# Mean generation depth in a finite silicon layer

Light enters a silicon layer of thickness $d$ through one face, crosses it once and generates electron–hole pairs where it is absorbed. With the absorption coefficient $\alpha$, the mean depth of the generated pairs below the entrance face is

$$\bar z=\frac{1}{\alpha}-\frac{d}{e^{\alpha d}-1}. \tag{1}$$

The derivation starts from a photon balance. It then gives the limits of weak and strong absorption, bounds that hold for every $\alpha d>0$, the spread of the depths, and the change of the mean for inclined light.

## Premises and conventions

The coordinate $z$ is the depth below the illuminated face. The layer occupies $0\le z\le d$, and for a back-illuminated pixel $z=0$ is the back face. The premises are:

1. **Geometry.** The light is monochromatic and steady, and it travels along $+z$. The illumination is uniform over the face, so that all densities depend on $z$ alone.
2. **Single pass.** Light that reaches $z=d$ leaves the layer and does not return. There is no backward wave, and hence no interference between forward and backward waves.
3. **Uniform linear absorption.** The number of photons absorbed per unit volume and time is $\alpha\Phi(z)$. Here $\Phi(z)$ is the photon flux, the number of photons that cross unit area per unit time. The coefficient $\alpha>0$ depends neither on $z$ nor on $\Phi$. It refers to flux, not to field amplitude, and belongs to the natural exponential. Scattering is left out.
4. **Local generation.** An absorbed photon generates on average $\eta>0$ pairs at the depth of its absorption, and $\eta$ does not depend on $z$.

The flux just inside the entrance face is $\Phi_0=\Phi(0)>0$. Reflection at this face is thereby contained in $\Phi_0$. The depth in question is that of generation, before any drift, diffusion or recombination.

## Photon balance and generation rate

Consider the slab between $z$ and $z+\Delta z$ inside the layer. In the steady state, the photons that enter it and do not leave it are absorbed in it. Per unit area and time this reads

$$\Phi(z)-\Phi(z+\Delta z)=\int_z^{z+\Delta z}\alpha\,\Phi(z')\,dz'. \tag{2}$$

The right side is not negative, so $\Phi$ does not increase with depth and is bounded by $\Phi_0$. The integral is then at most $\alpha\Phi_0\Delta z$ and vanishes with $\Delta z$, which makes $\Phi$ continuous. For a continuous integrand, division by $\Delta z$ and the limit $\Delta z\to0$ give

$$\frac{d\Phi}{dz}=-\alpha\Phi. \tag{3}$$

To solve this equation, form the product $\Phi e^{\alpha z}$. Its derivative is

$$\frac{d}{dz}\left(\Phi e^{\alpha z}\right)=\left(\frac{d\Phi}{dz}+\alpha\Phi\right)e^{\alpha z}=0 .$$

The product is therefore constant and equals its value $\Phi_0$ at $z=0$. Hence

$$\Phi(z)=\Phi_0e^{-\alpha z}. \tag{4}$$

By premises 3 and 4, the number of pairs generated per unit volume and time is

$$G(z)=\eta\,\alpha\,\Phi(z)=\eta\,\alpha\,\Phi_0e^{-\alpha z}. \tag{5}$$

## Distribution of the generated pairs

The number of pairs generated per unit area and time in the whole layer is

$$\int_0^dG(z)\,dz=\eta\Phi_0\left[-e^{-\alpha z}\right]_0^d=\eta\Phi_0\left(1-e^{-\alpha d}\right). \tag{6}$$

The factor $A=1-e^{-\alpha d}$ is the absorbed fraction of the photons that enter. Division of $G$ by the integral gives the probability density of the generation depth,

$$p(z)=\frac{\alpha e^{-\alpha z}}{1-e^{-\alpha d}},\qquad 0\le z\le d. \tag{7}$$

Both $\eta$ and $\Phi_0$ have cancelled. The density is normalised to the generated pairs, not to the incident photons: a photon that leaves at $z=d$ generates no pair and has no generation depth to contribute.

## The first moment

The mean generation depth is the first moment of this density,

$$\bar z=\int_0^dz\,p(z)\,dz=\frac{1}{1-e^{-\alpha d}}\int_0^dz\,\alpha e^{-\alpha z}\,dz. \tag{8}$$

Since $\alpha e^{-\alpha z}$ is the derivative of $-e^{-\alpha z}$, integration by parts gives

$$\int_0^dz\,\alpha e^{-\alpha z}\,dz=\left[-ze^{-\alpha z}\right]_0^d+\int_0^de^{-\alpha z}\,dz=-d\,e^{-\alpha d}+\frac{1-e^{-\alpha d}}{\alpha}. \tag{9}$$

Inserted into (8), this yields

$$\bar z=\frac{1}{\alpha}-\frac{d\,e^{-\alpha d}}{1-e^{-\alpha d}}.$$

Multiplication of the numerator and denominator of the second term by $e^{\alpha d}$ turns it into $d/(e^{\alpha d}-1)$. This is equation (1).

## The same result from a division of the photons

A second route shows where the subtracted term comes from. Extend the layer in thought to a half-space with the same $\alpha$. No light returned from $z=d$ before, and none returns now, so absorption at $z<d$ is unchanged. Each photon is now absorbed at some depth, with density $\alpha e^{-\alpha z}$ on $z\ge0$. Its mean absorption depth is

$$\int_0^\infty z\,\alpha e^{-\alpha z}\,dz=\frac{1}{\alpha}.$$

Divide the photons into two groups:

- The fraction $1-e^{-\alpha d}$ is absorbed at $z<d$. Its mean depth is $\bar z$, by the definition of that quantity.
- The fraction $e^{-\alpha d}$ passes the plane $z=d$. Beyond it, the flux decays as $e^{-\alpha(z-d)}$, so the mean further path is $1/\alpha$ and the mean depth of this group is $d+1/\alpha$.

The mean over all photons is the sum of the group means, each weighted with its fraction:

$$\frac1\alpha=\left(1-e^{-\alpha d}\right)\bar z+e^{-\alpha d}\left(d+\frac1\alpha\right). \tag{10}$$

Moving the terms in $1/\alpha$ to one side gives $(1-e^{-\alpha d})\bar z=(1-e^{-\alpha d})/\alpha-d\,e^{-\alpha d}$, and division by $1-e^{-\alpha d}$ returns equation (1). The subtracted term thus accounts for the photons that the finite layer does not absorb.

## Dimensionless form

Let $x=\alpha d$, the thickness in units of the absorption length $1/\alpha$. Division of equation (1) by $d$ gives

$$\frac{\bar z}{d}=f(x),\qquad f(x)=\frac1x-\frac{1}{e^x-1}. \tag{11}$$

The relative depth depends on $\alpha$ and $d$ through their product. With the identity

$$\frac{1}{e^x-1}=\frac12\coth\frac x2-\frac12,$$

the function becomes

$$f(x)=\frac12-\left(\frac12\coth\frac x2-\frac1x\right). \tag{12}$$

The bracket is the amount by which the relative mean depth falls short of one half.

## Weak absorption

The partial-fraction expansion of the hyperbolic cotangent, valid for real $u\neq0$, is

$$\coth u=\frac1u+\sum_{n=1}^{\infty}\frac{2u}{u^2+n^2\pi^2}.$$

With $u=x/2$, the term $1/u$ contributes $1/x$ to $\frac12\coth(x/2)$ and cancels the $-1/x$ in the bracket of (12). What remains is

$$\frac12-f(x)=\sum_{n=1}^{\infty}\frac{2x}{x^2+4\pi^2n^2}. \tag{13}$$

For $x>0$ every term is positive, so $f(x)<\frac12$. If $x^2$ is dropped from a denominator, the term grows. With $\sum n^{-2}=\pi^2/6$ this gives the upper bound

$$\frac12-f(x)<\frac{x}{2\pi^2}\sum_{n=1}^{\infty}\frac1{n^2}=\frac{x}{12}. \tag{14}$$

The error of this replacement can be bounded as well. For each $n$,

$$\frac{2x}{4\pi^2n^2}-\frac{2x}{x^2+4\pi^2n^2}=\frac{2x^3}{4\pi^2n^2\,(x^2+4\pi^2n^2)}<\frac{x^3}{8\pi^4n^4}.$$

Summation with $\sum n^{-4}=\pi^4/90$ gives $x^3/720$ on the right. Multiplied by $d$, the two bounds combine to

$$0<\bar z-\left(\frac d2-\frac{\alpha d^2}{12}\right)<\frac{\alpha^3d^4}{720}. \tag{15}$$

At fixed $d$, the limit $\alpha\to0$ therefore gives $\bar z\to d/2$. The first correction is negative: the flux is larger near the entrance face, and this draws the mean towards that face.

## Strong absorption

Multiplication of equation (1) by $\alpha$ gives

$$\alpha\bar z=1-\frac{x}{e^x-1}. \tag{16}$$

All terms of the exponential series are positive for $x>0$, so $e^x-1>x+x^2/2$. It follows that

$$0<1-\alpha\bar z<\frac{1}{1+x/2}. \tag{17}$$

The right side vanishes for $x\to\infty$, and $\alpha\bar z$ tends to 1. This limit can be reached in two ways:

- At fixed $\alpha$ and $d\to\infty$, the mean depth tends to the fixed length $1/\alpha$.
- At fixed $d$ and $\alpha\to\infty$, both $\bar z$ and $1/\alpha$ tend to zero, while their ratio tends to 1.

The left inequality in (17), together with $f(x)<\frac12$, gives two upper bounds for every $x>0$:

$$\bar z<\frac1\alpha,\qquad \bar z<\frac d2. \tag{18}$$

Each limiting value is thus also an upper bound on the mean depth.

The mean depth falls farthest below the smaller of its two upper bounds at $\alpha d=2$, where the bounds cross. The plot shows $\bar z/d$ from (11) against $\alpha d$, together with the bounds (18) divided by $d$; no other parameter enters. At the crossing $\bar z/d$ is 0.343, and away from it on either side the curve approaches the lower of the two bounds.

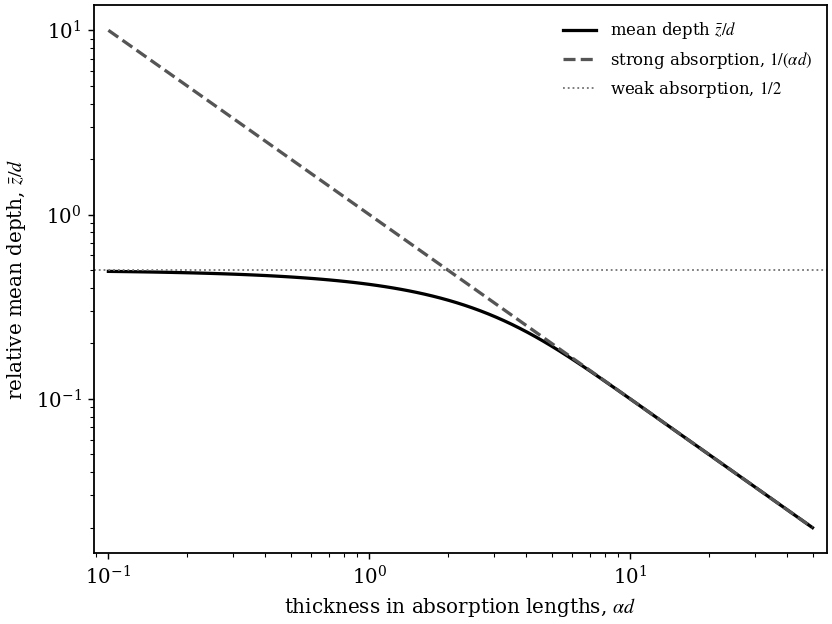

## Spread and dependence on the absorption coefficient

Define the normalising integral

$$Z(\alpha)=\int_0^de^{-\alpha z}\,dz=\frac{1-e^{-\alpha d}}{\alpha}. \tag{19}$$

The density (7) is $p(z)=e^{-\alpha z}/Z$. The integrand is smooth in $\alpha$ and the interval is bounded, so differentiation under the integral is allowed. Each derivative with respect to $\alpha$ brings down a factor $-z$:

$$-\frac{Z'}{Z}=\bar z,\qquad \frac{Z''}{Z}=\overline{z^2}.$$

Differentiation of the first relation gives

$$-\frac{\partial\bar z}{\partial\alpha}=\frac{Z''}{Z}-\left(\frac{Z'}{Z}\right)^2=\overline{z^2}-\bar z^2=\sigma^2. \tag{20}$$

The variance $\sigma^2$ of the generation depth is therefore also the rate at which the mean depth falls with $\alpha$. Carrying out the derivative of equation (1) gives

$$\sigma^2=\frac{1}{\alpha^2}-\frac{d^2e^{\alpha d}}{\left(e^{\alpha d}-1\right)^2}. \tag{21}$$

The density (7) is not concentrated at one point, so $\sigma^2>0$. At fixed $d$, the mean depth hence falls strictly as $\alpha$ rises, from the limit $d/2$ at $\alpha\to0$ to the limit zero at $\alpha\to\infty$. Since it is continuous, each value of $\bar z$ between $0$ and $d/2$ belongs to one value of $\alpha$.

For a small change $\delta\alpha$ at fixed $d$, equation (20) gives to first order

$$\delta\bar z=-\sigma^2\,\delta\alpha. \tag{22}$$

## Dependence on the thickness

At fixed $\alpha$, the derivative of equation (1) with respect to $d$ is

$$\frac{\partial\bar z}{\partial d}=-\frac{1}{e^x-1}+\frac{x\,e^x}{(e^x-1)^2}=\frac{x\,e^x-e^x+1}{(e^x-1)^2}. \tag{23}$$

The numerator vanishes at $x=0$, and its derivative $x\,e^x$ is positive for $x>0$. The numerator is therefore positive for every $x>0$, and a thicker layer has a larger mean generation depth. Added silicon at the far side adds pairs at depths greater than those already present.

## Distance to the opposite face

Let carriers be collected at the plane $z=d$, opposite the illuminated face. The mean distance from the point of generation to this plane is

$$\bar\ell=d-\bar z=d+\frac{d}{e^{\alpha d}-1}-\frac1\alpha=\frac{d}{1-e^{-\alpha d}}-\frac1\alpha. \tag{24}$$

Since $\bar z<d/2$, this distance exceeds $d/2$. At fixed $d$ it grows with $\alpha$, because $\bar z$ falls. It is a distance along $z$ at the moment of generation and contains no statement about the path of the carriers.

## Inclined light

Replace the direction in premise 1 by one that makes the angle $\theta<\pi/2$ with the normal inside the silicon. Let $s$ be the path length from the entrance face. The balance (2), applied along a ray, gives absorption with a density proportional to $e^{-\alpha s}$. The path ends at $s=d/\cos\theta$, where the ray reaches the far face.

The mean absorption path is therefore given by equation (1) with $d/\cos\theta$ in place of $d$. A path $s$ corresponds to the depth $z=s\cos\theta$, so multiplication by $\cos\theta$ yields

$$\bar z_\theta=\frac{\cos\theta}{\alpha}-\frac{d}{e^{\alpha d/\cos\theta}-1}. \tag{25}$$

This is equation (1) with $\alpha$ replaced by $\alpha/\cos\theta$. For $\theta\neq0$ the replacement is larger than $\alpha$, and by (20) the mean depth is smaller than at normal incidence.

## Numerical illustration

A back-illuminated silicon pixel has a thickness of 6 µm, a temperature of 300 K and normally incident light with a vacuum wavelength of 850 nm. The photon energy is $hc/\lambda$ = 1.46 eV. The fundamental gap of silicon at this temperature is 1.12 eV (compiled value, Wing 2021). The photon energy lies above the gap and below twice the gap. It suffices for one pair but, without energy from another source, not for two. The value of $\eta$ does not enter the mean depth.

The absorption coefficient is an assumed parameter of the model, $\alpha$ = 500 cm⁻¹. The depths below are therefore results of this model layer. The dimensionless thickness is $\alpha d$ = 0.300, and equation (1) gives

$\bar z$ = 20.000 µm − 17.150 µm = 2.850 µm.

The further quantities follow from the formulas above:

| Quantity | Formula | Value |
|---|---|---|
| Absorbed fraction of the entering photons | $1-e^{-\alpha d}$ | 0.259 |
| Weak-absorption limit of the mean depth | $d/2$ | 3.000 µm |
| Mean depth with the first correction | $d/2-\alpha d^2/12$ | 2.850 µm |
| Bound on the error of the corrected value | $\alpha^3d^4/720$ | 0.225 nm |
| Standard deviation of the depth | $\sigma$ from (21) | 1.728 µm |
| Mean distance to the opposite face | $d-\bar z$ | 3.150 µm |

The mean depth lies 150 nm on the illuminated side of the midplane. If the assumed absorption coefficient is raised by 10 percent, equation (1) gives a mean depth that is smaller by 14.9 nm. The first-order relation (22) gives a decrease of 14.9 nm for the same change.